# Shakedown swing of copper on a 4H-SiC die, inferred from stress loops

## Model

Premises:

- The film is thin and the die stiff, so the film's in-plane strain equals the die's free thermal expansion, which is isotropic in the plane.
- The film is elastic-perfectly plastic. It flows at equibiaxial stress $\pm\sigma_y$, with $\sigma_y$ independent of temperature. There is no creep.
- All copper grains have a {111} plane parallel to the die.
- Elastic constants and expansion coefficients are constant over the swing.

Conventions: tension is positive; $\Delta\alpha=\alpha_{\rm Cu}-\alpha_{\rm die}>0$; $\Delta T=T_{\max}-T_{\min}$; $\varepsilon_p$ is the in-plane plastic strain. With $T_0$ the temperature of zero stress at $\varepsilon_p=0$,

$$\sigma=-M\left[\Delta\alpha\,(T-T_0)+\varepsilon_p\right].$$

**Modulus.** Let $\varepsilon$ and $\varepsilon_n$ be the elastic strains in and normal to the film plane, and $B=C_{11}+2C_{12}$. On the cubic axes each diagonal stress is $s=B(2\varepsilon+\varepsilon_n)/3$ and each off-diagonal stress is $r=2C_{44}(\varepsilon_n-\varepsilon)/3$. The normal stress is $s+2r=0$ and the in-plane stress is $s-r=M\varepsilon$. Eliminating $\varepsilon_n$ gives

$$M=\frac{6C_{44}B}{B+4C_{44}}.$$

For an elastically isotropic film, $M=E/(1-\nu)$ takes its place.

**Shakedown.** Without plastic flow the stress range is $M\Delta\alpha\,\Delta T$. It must fit into the window $2\sigma_y$:

$$\Delta T\le\theta,\qquad \theta=\frac{2\sigma_y}{M\Delta\alpha}.$$

If it fits, flow in the first cycles shifts the stress into the window, and later cycles are elastic.

**Beyond shakedown.** Heating first takes the stress from $+\sigma_y$ to $-\sigma_y$ over an interval $\theta$. The rest of the swing is plastic, and cooling reverses it. Per half-cycle

$$|\Delta\varepsilon_p|=\Delta\alpha\,(\Delta T-\theta)=\Delta\alpha\,\Delta T-\frac{2\sigma_y}{M}.$$

The steady $\sigma$–$T$ loop is a parallelogram of height $2\sigma_y$ and horizontal side $\Delta T-\theta$. Its area is

$$A=2\sigma_y(\Delta T-\theta).$$

## Problem

The loop areas below are made for the exercise and rounded as data are.

| $\Delta T$ (K) | $A$ (GPa K) |
|---|---|
| 160 | 15.3 |
| 200 | 30.8 |
| 240 | 47.1 |
| 280 | 62.9 |

Each area has an independent error of standard deviation $u=$ 0.3 GPa K. The swings are taken as free of error.

Compiled values for copper are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa, $C_{44}=$ 75.7 GPa (Blaschke, room temperature) and $\alpha_{\rm Cu}=$ 16.5 ppm/K (Kaye and Laby Online, 293 K). They too are taken as free of error.

Find $\sigma_y$, $\theta$, $\Delta\alpha$ and $\alpha_{\rm die}$, then the plastic strain per half-cycle at $\Delta T=D=$ 150 K, all with standard errors.

## Solution

Let $m$ be the mean swing, $\bar A$ the mean area and $S=\sum_i(\Delta T_i-m)^2$. The least-squares line $A=\bar A+b(\Delta T-m)$ has

$$b=\frac1S\sum_i(\Delta T_i-m)A_i .$$

Comparison with the loop area gives

$$\sigma_y=\frac b2,\qquad \theta=m-\frac{\bar A}{b},\qquad \Delta\alpha=\frac{b}{M\theta}.$$

Here $m=$ 220 K, $\bar A=$ 39.02 GPa K, $b=$ 0.3977 GPa and $M=$ 261.4 GPa. The fitted $\theta$ lies below every swing in the table, as the area formula requires.

The least-squares fit of the loop area against the swing is plotted with the four data, for the fitted values $\sigma_y=$ 198.9 MPa and $\theta=$ 121.9 K. The data lie close to a straight line of slope $2\sigma_y$, and its extrapolation to zero area gives $\theta$. Below $\theta$ the film shakes down and the steady loop has no area.

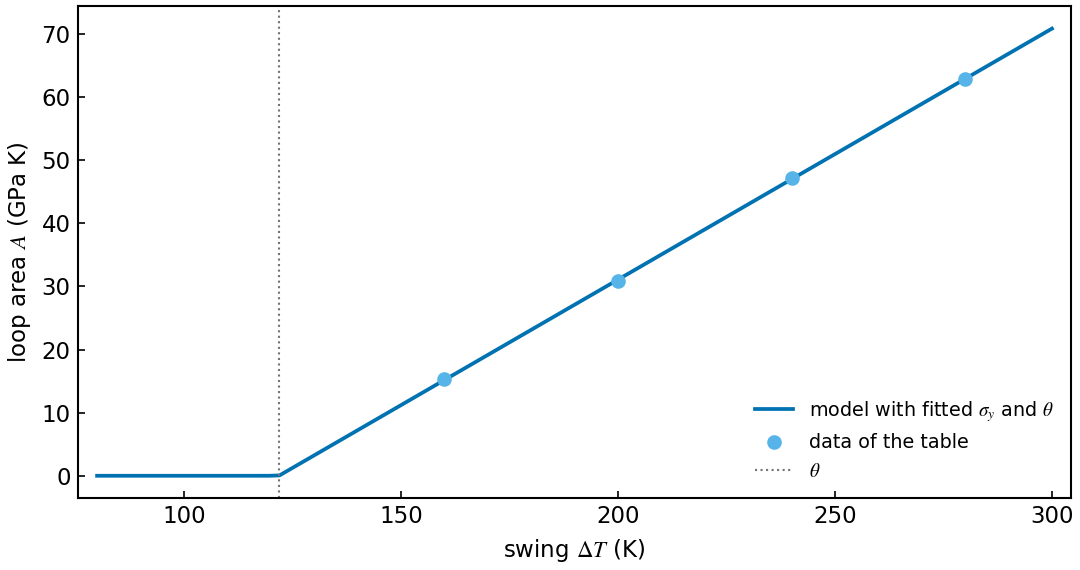

## Errors

Since $\sum_i(\Delta T_i-m)=0$, the errors of $\bar A$ and $b$ are uncorrelated. Their variances are $u^2/4$ and $u^2/S$. To first order,

$$\delta\theta=\frac{-\delta\bar A+(m-\theta)\,\delta b}{b},$$

$$\frac{\delta\Delta\alpha}{\Delta\alpha}=\frac{\delta b}{b}-\frac{\delta\theta}{\theta}
=\frac{\delta\bar A+(2\theta-m)\,\delta b}{b\theta}.$$

Hence

$$u_{\sigma_y}=\frac{u}{2\sqrt S},\qquad
u_\theta=\frac ub\sqrt{\frac14+\frac{(m-\theta)^2}{S}},$$

$$\frac{u_{\Delta\alpha}}{\Delta\alpha}=\frac{u}{b\theta}\sqrt{\frac14+\frac{(2\theta-m)^2}{S}}.$$

The errors of $b$ and $\theta$ have covariance $(m-\theta)u^2/(bS)>0$, so they partly cancel in $b/\theta$. The relative error of $\Delta\alpha$ is 0.35 %. Treating $b$ and $\theta$ as independent would give 1.1 %.

For the plastic strain $\varepsilon_D=(b/M)(D/\theta-1)$, inserting $\delta\theta$ gives

$$\delta\varepsilon_D=\frac{D\,\delta\bar A+(2D\theta-\theta^2-Dm)\,\delta b}{M\theta^2},$$

$$u_{\varepsilon}=\frac{u}{M\theta^2}\sqrt{\frac{D^2}{4}+\frac{(2D\theta-\theta^2-Dm)^2}{S}}.$$

## Results

| Quantity | Value | Standard error |
|---|---|---|
| $\sigma_y$ (MPa) | 198.9 | 1.7 |
| $\theta$ (K) | 121.9 | 0.9 |
| $\Delta\alpha$ (ppm/K) | 12.48 | 0.04 |
| $\alpha_{\rm die}=\alpha_{\rm Cu}-\Delta\alpha$ (ppm/K) | 4.02 | 0.04 |
| $\varepsilon_D$ (%) | 0.0351 | 0.0011 |

The swing of 150 K exceeds $\theta$, so the film flows in every half-cycle. The relative error of $\varepsilon_D$ is 3.2 %, larger than that of $\Delta\alpha$, because $\varepsilon_D$ contains the difference $D-\theta$.